# Flat dielectric loss from 100 Hz to 1 MHz: what moves the drop in permittivity?

**Question.** I have a fluorinated silicate glass film between metal lines. Its loss tangent is 0.003 all the way from 100 Hz to 1 MHz. I understand that causality then forces the relative permittivity $k$ to fall with the logarithm of frequency. I would like to predict how the drop in $k$ between the two ends responds when one thing changes at a time:

1. The loss tangent rises to 0.006.
2. The upper test frequency rises to 100 MHz, with the loss still flat.
3. Both test frequencies rise tenfold, to 1 kHz and 10 MHz.
4. The flat loss stops at 1.1 MHz, just above the upper test frequency.
5. The film acquires a dc leakage that doubles the loss at 100 Hz.

Which way does the drop go in each case, and by how much?

---

**Answer.** The drop doubles in case 1, grows by half in case 2, and stays the same in cases 3 and 5. In case 4 it *grows*, although loss has been removed. All five follow from one integral.

## Conventions and model

Fields vary as $e^{-i\omega t}$, and the relative permittivity is $\varepsilon(\omega)=k(\omega)+i\varepsilon_2(\omega)$, with $\varepsilon_2>0$ for a lossy film at $\omega>0$. The loss tangent is $\tan\delta=\varepsilon_2/k$. The test frequencies are $\omega_1<\omega_2$, and the drop is

$$D=k(\omega_1)-k(\omega_2).$$

Your data do not include $k$, so I use a model film with an assumed $k$ of 3.6 at 1 MHz. This gives $\varepsilon_2=k\tan\delta=$ 0.0108. The model holds $\varepsilon_2$ constant between edges $a$ and $b$, at assumed frequencies of 1 Hz and 10 GHz. The remaining loss, from vibrations and electrons, lies above an assumed 1000 GHz. The numbers below belong to this model.

## Where the logarithm comes from

For a linear, time-invariant, causal film without dc conduction, with $\varepsilon\to1$ at infinite frequency, the Kramers–Kronig relation reads

$$k(\omega)-1=\frac{2}{\pi}\,P\!\!\int_0^\infty\frac{x\,\varepsilon_2(x)}{x^2-\omega^2}\,dx ,$$

where $P$ denotes the principal value. An antiderivative of $x/(x^2-\omega^2)$ is $\tfrac12\ln|x^2-\omega^2|$. For $a<\omega<b$ the plateau therefore contributes

$$k_{\rm pl}(\omega)=\frac{\varepsilon_2}{\pi}\ln\frac{b^2-\omega^2}{\omega^2-a^2}.$$

Subtracting the values at the two test frequencies gives

$$D=\frac{\varepsilon_2}{\pi}\ln\frac{(b^2-\omega_1^2)(\omega_2^2-a^2)}{(\omega_1^2-a^2)(b^2-\omega_2^2)}. \tag{1}$$

Deep inside the plateau, $a^2\ll\omega_1^2$ and $\omega_2^2\ll b^2$. The edges then cancel out of the ratio, leaving

$$\boxed{D=\frac{2}{\pi}\,\varepsilon_2\ln\frac{\omega_2}{\omega_1}} \tag{2}$$

The loss above the frequency $c$ of 1000 GHz hardly affects this difference. Let $K$ be its contribution to $k$ at zero frequency. Between zero frequency and $\omega_2$ this contribution rises by at most $K\omega_2^2/(c^2-\omega_2^2)$, because each part of it scales as $1/(1-\omega^2/x^2)$ with $x\ge c$. Since $K$ is less than $k-1$ at 1 MHz, the change is below 2.6 × 10⁻⁸ even for an upper test frequency of 100 MHz.

**Starting value.** Equation (2) gives a drop of 0.0633 between 100 Hz and 1 MHz. That is 1.76 percent of $k$ at the upper end, or 0.0158 per decade of frequency.

## Constant loss tangent or constant $\varepsilon_2$?

You quote a flat $\tan\delta$, whereas the derivation holds $\varepsilon_2$ flat. In the model $k$ is larger at 100 Hz, so the loss tangent there is 0.00295 instead of 0.003. Both values round to 0.003 at one significant digit.

The case of a strictly constant loss tangent can also be solved. Take $\varepsilon\propto(-i\omega)^{-n}$ with $0<n<1$, which is analytic in the upper half of the complex frequency plane. At positive $\omega$ its phase is $n\pi/2$. Setting this equal to $\delta$ gives $n=2\delta/\pi$ and

$$\frac{k(\omega_1)}{k(\omega_2)}=\left(\frac{\omega_2}{\omega_1}\right)^{2\delta/\pi}.$$

With the same $k$ at 1 MHz, the drop is 0.0639, compared with 0.0633 from (2). For small $\delta$, the first term in the expansion of the power is the logarithmic law with $\varepsilon_2=k(\omega_2)\tan\delta$. I keep $\varepsilon_2$ constant from here on.

## A sign rule for any change in the loss

Writing the Kramers–Kronig relation at both test frequencies and subtracting gives

$$D=P\!\!\int_0^\infty w(x)\,\varepsilon_2(x)\,dx,\qquad
w(x)=\frac{2}{\pi}\,\frac{x(\omega_2^2-\omega_1^2)}{(x^2-\omega_1^2)(\omega_2^2-x^2)}.$$

The weight $w$ is positive for $\omega_1<x<\omega_2$ and negative on both sides of that interval. Hence:

- loss added **between** the test frequencies increases the drop;
- loss added **below or above** both of them decreases it.

The reason is that a loss process at frequency $x$ raises $k$ below $x$ and lowers it above $x$. If $x$ lies between the test frequencies, the two shifts add in $D$. If $x$ lies above both, $k$ rises at both, but more at $\omega_2$, which is closer to $x$. If $x$ lies below both, $k$ falls at both, but more at $\omega_1$.

## The five changes

### 1. Loss tangent raised to 0.006

**Reasoning.** The drop is proportional to $\varepsilon_2$. With $k$ at 1 MHz held fixed, doubling $\tan\delta$ doubles $\varepsilon_2$ over the whole plateau. The drop must double.

**Calculation.** Equation (2) gives 0.127, an increase of 0.0633.

### 2. Upper test frequency raised to 100 MHz

**Reasoning.** At constant $\varepsilon_2$, every decade contributes the same amount to the drop. The interval grows from four decades to six, so the drop must grow by a factor of $3/2$. The value of $k$ at 100 Hz is unchanged; the added drop comes from the lower $k$ at the new upper end.

**Calculation.** The drop becomes 0.0950. The increase of 0.0317 is the contribution of two decades.

### 3. Both test frequencies raised tenfold

**Reasoning.** Equation (2) contains the ratio $\omega_2/\omega_1$ but neither frequency separately. Each value of $k$ falls by one decade's worth, and the two shifts cancel in the difference. The drop must stay the same as long as both frequencies remain deep inside the plateau.

**Calculation.** The ratio is still four decades, so (2) again gives 0.0633. Each individual $k$ is lower by 0.0158.

### 4. Flat loss ends at 1.1 MHz

**Reasoning.** Here $\varepsilon_2$ keeps its value up to the new edge $b'$ and vanishes between $b'$ and the old edge $b$. The removed loss lies above both test frequencies, where $w<0$. Taking it away must increase the drop. Both values of $k$ fall, but the one at $\omega_2$ falls further.

Equation (2) cannot give the size, because $\omega_2$ is no longer deep inside the plateau. Equation (1) still applies. For $\omega_1\ll b'$ and $\omega_2\ll b$, the increase is

$$\Delta D\simeq\frac{\varepsilon_2}{\pi}\ln\frac{b'^2}{b'^2-\omega_2^2}.$$

It grows as the edge approaches the upper test frequency.

**Calculation.** Removing the loss lowers $k$ by 0.0627 at 100 Hz and by 0.0687 at 1 MHz. The difference between these shifts, 0.00602, is the increase in the drop. The new drop is 0.0693, which is 9.5 percent above the starting value.

The upper edge $b'$ of the flat loss runs along the horizontal axis of the plot, which shows the drop $D$ between 100 Hz and 1 MHz from equation (1), with $\varepsilon_2$ fixed at 0.0108 and the lower edge at 1 Hz. The drop rises ever more steeply as the edge approaches the upper test frequency. As the edge moves away, the drop settles onto the value from equation (2).

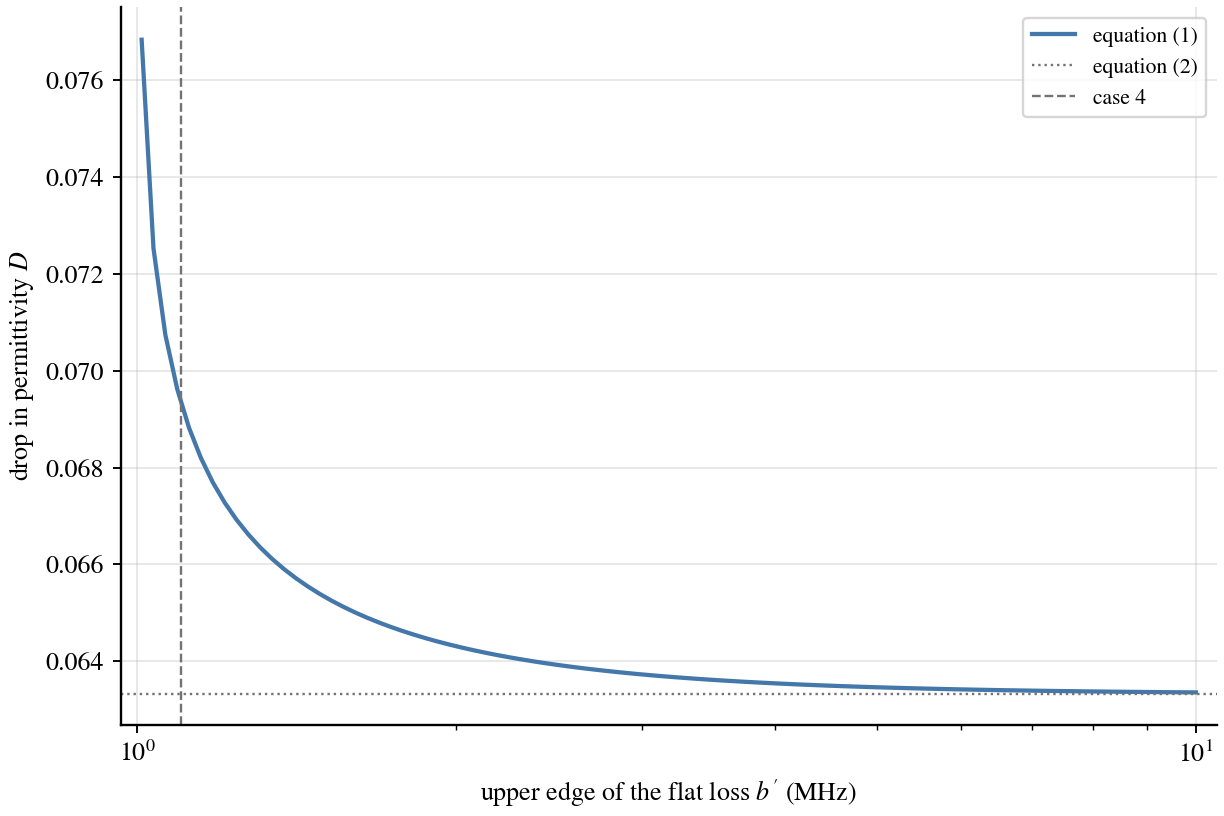

### 5. Dc leakage added

**Reasoning.** A frequency-independent conductivity $\sigma$ adds $i\sigma/(\varepsilon_0\omega)$ to the permittivity. At real, nonzero frequency this term is purely imaginary. It raises the loss and leaves $k$ alone, so the drop must stay the same.

The sign rule agrees. Leakage adds loss between the test frequencies, which pushes the drop up, and loss outside them, which pushes it down. The two effects cancel.

**Calculation.** The added loss is proportional to $1/x$, so its contribution to $k(\omega)$ is proportional to $P\int_0^\infty dx/(x^2-\omega^2)$. Cutting out a symmetric gap of half-width $\eta$ around $\omega$ leaves

$$\int_0^{\omega-\eta}\frac{dx}{x^2-\omega^2}+\int_{\omega+\eta}^{\infty}\frac{dx}{x^2-\omega^2}
=\frac{1}{2\omega}\ln\frac{2\omega+\eta}{2\omega-\eta}\;\longrightarrow\;0
\quad(\eta\to0).$$

The drop remains 0.0633, although the loss tangent at 100 Hz has doubled from 0.00295 to 0.00590. Inserting the doubled low-frequency loss into (2) would be wrong: the total loss is no longer constant, and its leakage part produces no dispersion.

## Summary

The last column uses the finite plateau, equation (1), as a check on the logarithmic law.

| Change | Predicted response | Drop from (2) | Drop from (1) |
|---|---|---:|---:|
| None | – | 0.0633 | 0.0633 |
| 1. Loss tangent doubled | doubles | 0.127 | 0.127 |
| 2. Upper frequency raised | grows by half | 0.0950 | 0.0950 |
| 3. Both frequencies raised | none | 0.0633 | 0.0633 |
| 4. Plateau cut short | increases | not applicable | 0.0693 |
| 5. Leakage added | none | 0.0633 | 0.0633 |

In row 5, equations (1) and (2) are applied to the plateau part of the loss, since the leakage part contributes zero.

To predict another change, first locate the added or removed loss relative to the two test frequencies. If it lies entirely between them or entirely outside that interval, the sign rule gives the direction; if it spans both regions, its integral with the weight $w$ does. If the loss remains flat well beyond both of them, equation (2) fixes the size. If an edge comes close, use equation (1).